# How selective must a cobalt polish be to clear the overburden within an oxide-loss budget?

## Question

I am planning the polishing step that removes the cobalt overburden above a local interconnect layer and stops on oxide. The overburden thickness varies over the wafer within $H(1\pm u)$. The polishing rate varies from site to site by a factor within $1\pm v$, and this factor is the same for cobalt and oxide. All the cobalt above the oxide has to go, but no site may lose more than a thickness $L$ of oxide. What is the smallest ratio $S$ of cobalt rate to oxide rate that satisfies both demands?

## Answer

The minimum selectivity is

$$
S_{\min}=\frac{H}{L}\left[\frac{(1+u)(1+v)}{1-v}-(1-u)\right]=\frac{2H\,(u+v)}{L\,(1-v)} .
$$

The last site to clear sets how long the whole wafer is polished. The first site to clear spends the remaining time losing oxide, and it does so at the highest local rate. The derivation puts these two statements into symbols.

### Premises and conventions

A *site* is a small area where the metal lies directly on oxide. Oxide loss is the thickness removed from the oxide at such a site, counted as positive.

1. **Thickness.** The initial metal thickness at a site is $aH$, with $1-u\le a\le 1+u$ and $0\le u<1$.

2. **Rates.** Both materials follow Preston's law: the removal rate is a material coefficient times local pressure times sliding speed. The product of pressure and speed is taken as a site factor $f$ times a function of time common to the wafer, and it does not change when oxide replaces metal at the surface. The two rates at a site are then
$$
\text{metal: } f\,r(t),\qquad \text{oxide: } \frac{f\,r(t)}{S},
$$
with $1-v\le f\le 1+v$ and $0\le v<1$. Here $r(t)>0$ is the metal rate at a site with $f=1$. The selectivity $S$ is the ratio of the two Preston coefficients, metal over oxide, and is constant in time.

3. **Order of removal.** Oxide at a site starts to polish at the moment its metal is gone.

4. **Common stop.** Polishing ends everywhere at the same moment, when the last site clears.

5. **Extreme sites.** The wafer has a site with the thickest metal and the lowest rate, $(a,f)=(1+u,\,1-v)$, and another with the thinnest metal and the highest rate, $(a,f)=(1-u,\,1+v)$.

### Step 1: replace time by nominal removal

Define the nominal removal

$$
Q(t)=\int_0^t r(t')\,dt' .
$$

This is the metal thickness that a site with $f=1$ would have lost by time $t$, if it had enough metal. Since $r>0$, $Q$ grows with time, so the order of events in $Q$ is their order in time.

A site with factor $f$ loses metal thickness $fQ$ until it clears. Afterwards, each increment $dQ$ removes oxide thickness $f\,dQ/S$. The function $r(t)$ has dropped out, so the result will hold for a drifting rate as well as for a steady one.

### Step 2: find when the last site clears

A site clears when its metal removal equals its initial thickness:

$$
fQ_{\rm c}=aH\quad\Longrightarrow\quad Q_{\rm c}=\frac{aH}{f}.
$$

This increases with $a$ and decreases with $f$. Its largest value therefore belongs to the thickest metal at the lowest rate, a site that exists by premise 5. By premise 4, polishing stops at

$$
Q_{\rm stop}=\frac{H(1+u)}{1-v}.
$$

### Step 3: find the oxide loss at any site

Between its own clearing and the common stop, a site loses oxide thickness

$$
d(a,f)=\frac{f}{S}\left(Q_{\rm stop}-\frac{aH}{f}\right)
=\frac{f\,Q_{\rm stop}-aH}{S}.
$$

The factor $f$ enters twice. A fast site clears earlier, and it also polishes its exposed oxide faster.

### Step 4: find the largest loss

The partial derivatives of $d$ are

$$
\frac{\partial d}{\partial f}=\frac{Q_{\rm stop}}{S}>0,\qquad
\frac{\partial d}{\partial a}=-\frac{H}{S}<0 .
$$

The loss is thus largest at the highest $f$ and the lowest $a$, which is the second extreme site of premise 5. Inserting $f=1+v$, $a=1-u$ and $Q_{\rm stop}$ gives

$$
d_{\max}=\frac{H}{S}\left[\frac{(1+u)(1+v)}{1-v}-(1-u)\right].
$$

### Step 5: simplify the bracket

Over the common denominator $1-v$, the numerator is

$$
(1+u)(1+v)-(1-u)(1-v).
$$

The two products are $1+u+v+uv$ and $1-u-v+uv$. The terms $1$ and $uv$ cancel in the difference, which leaves $2(u+v)$. Hence

$$
d_{\max}=\frac{2H\,(u+v)}{S\,(1-v)} .
$$

### Step 6: impose the budget

The demand $d_{\max}\le L$, with $L>0$, can be multiplied by $S/L>0$ without changing the direction of the inequality:

$$
S\ \ge\ S_{\min}=\frac{2H\,(u+v)}{L\,(1-v)} .
$$

Under the five premises this condition is both necessary and sufficient.

If premise 5 is dropped, it remains sufficient. Every site still has $a\le 1+u$ and $f\ge 1-v$, so the last site clears no later than at the $Q_{\rm stop}$ used above. Each site's loss is then at most $d(a,f)$, and this is at most $d_{\max}$.

### What the formula says about planning

**Which variation to reduce first.** Differentiation gives

$$
\frac{\partial S_{\min}}{\partial u}=\frac{2H}{L(1-v)},\qquad
\frac{\partial S_{\min}}{\partial v}=\frac{2H(1+u)}{L(1-v)^2}.
$$

The second is larger than the first by the factor $(1+u)/(1-v)$, which exceeds 1 unless $u=v=0$. A small reduction of the rate variation $v$ therefore lowers the required selectivity more than an equal reduction of the thickness variation $u$.

**Why the common factor matters.** Suppose the oxide polished at $r/S$ everywhere, while the metal kept its site factor. The loss at a site would be $(Q_{\rm stop}-aH/f)/S$, which is again largest for $a=1-u$, $f=1+v$. It would equal

$$
\frac{H}{S}\left[\frac{1+u}{1-v}-\frac{1-u}{1+v}\right]=\frac{2H(u+v)}{S(1-v^2)} .
$$

This is smaller than $d_{\max}$ by the factor $1+v$. Leaving the site factor out of the oxide rate would therefore underestimate the required selectivity by that factor.

**Uniformity needed for a given slurry.** If $S$ is fixed, the condition $SL(1-v)\ge 2H(u+v)$ can be solved for $v$:

$$
v\le v_{\max}=\frac{SL-2Hu}{SL+2H}.
$$

A solution with $v\ge 0$ requires $SL\ge 2Hu$. Otherwise the thickness variation alone exceeds the budget.

**Deliberate overpolish.** Let polishing continue until the nominal removal is $(1+m)Q_{\rm stop}$, with $m\ge 0$. Step 4 selects the same site, because the signs of both derivatives are unchanged. The extra oxide loss there is $(1+v)\,m\,Q_{\rm stop}/S$, so the requirement becomes

$$
S_{\min}(m)=\frac{H}{L}\,\frac{2(u+v)+m(1+u)(1+v)}{1-v}.
$$

### Numerical illustration: cobalt overburden on oxide

Consider a model cobalt overburden of nominal thickness $H=$ 150 nm on oxide, with a loss budget $L=$ 3 nm. The assumed half-ranges are $u=$ 0.05 for thickness and $v=$ 0.08 for rate. The bracket in the result is then 0.283, and

$S_{\min}=$ 14.1.

To follow the wafer in time, take an assumed steady nominal cobalt rate $r=$ 2 nm/s. It sets the clearing times but does not enter $S_{\min}$. With $S=S_{\min}$, the four combinations of extreme thickness and rate give:

| Metal | Local rate | Clears after (s) | Oxide loss at the stop (nm) |
|---|---|---:|---:|
| thick | low | 85.6 | 0 |
| thin | low | 77.4 | 1.06 |
| thick | high | 72.9 | 1.94 |
| thin | high | 66.0 | 3 |

The last row uses the whole budget: its oxide is exposed for 19.6 s and polishes at 0.153 nm/s.

A slurry with $S=$ 10 would miss the requirement. With the same $H$, $L$ and $u$, it would meet the budget if $v$ were reduced to 0.0455 or less.

The rate variation $v$ runs along the horizontal axis, and the curves give $S_{\min}$ for three thickness variations $u$ at fixed $H=$ 150 nm and $L=$ 3 nm. The curve for $u=$ 0.05 crosses the line $S=$ 10 at $v_{\max}$. For $u=$ 0.1 the curve already starts on this line, so the slurry would leave no room for any rate variation.

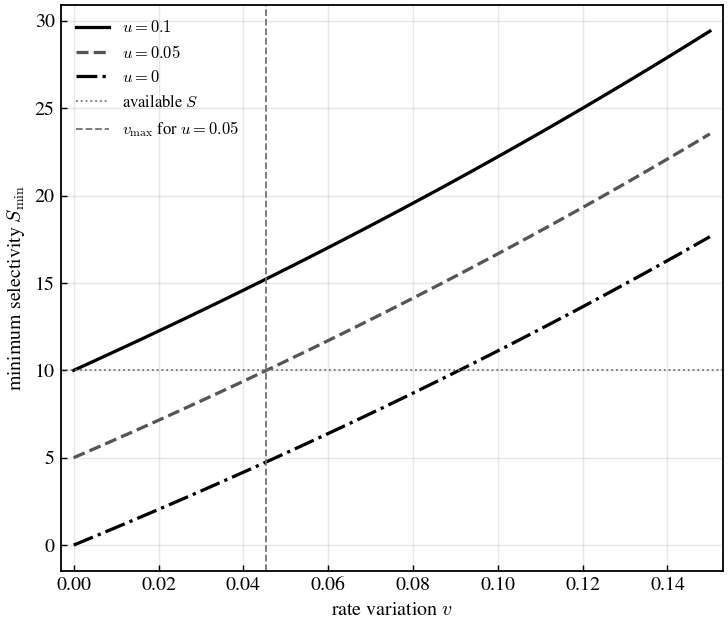

If the original process also needs an overpolish of $m=$ 0.1, the minimum selectivity rises from 14.1 to 20.3. These selectivities are requirements of the model, set by its thickness, budget and variations.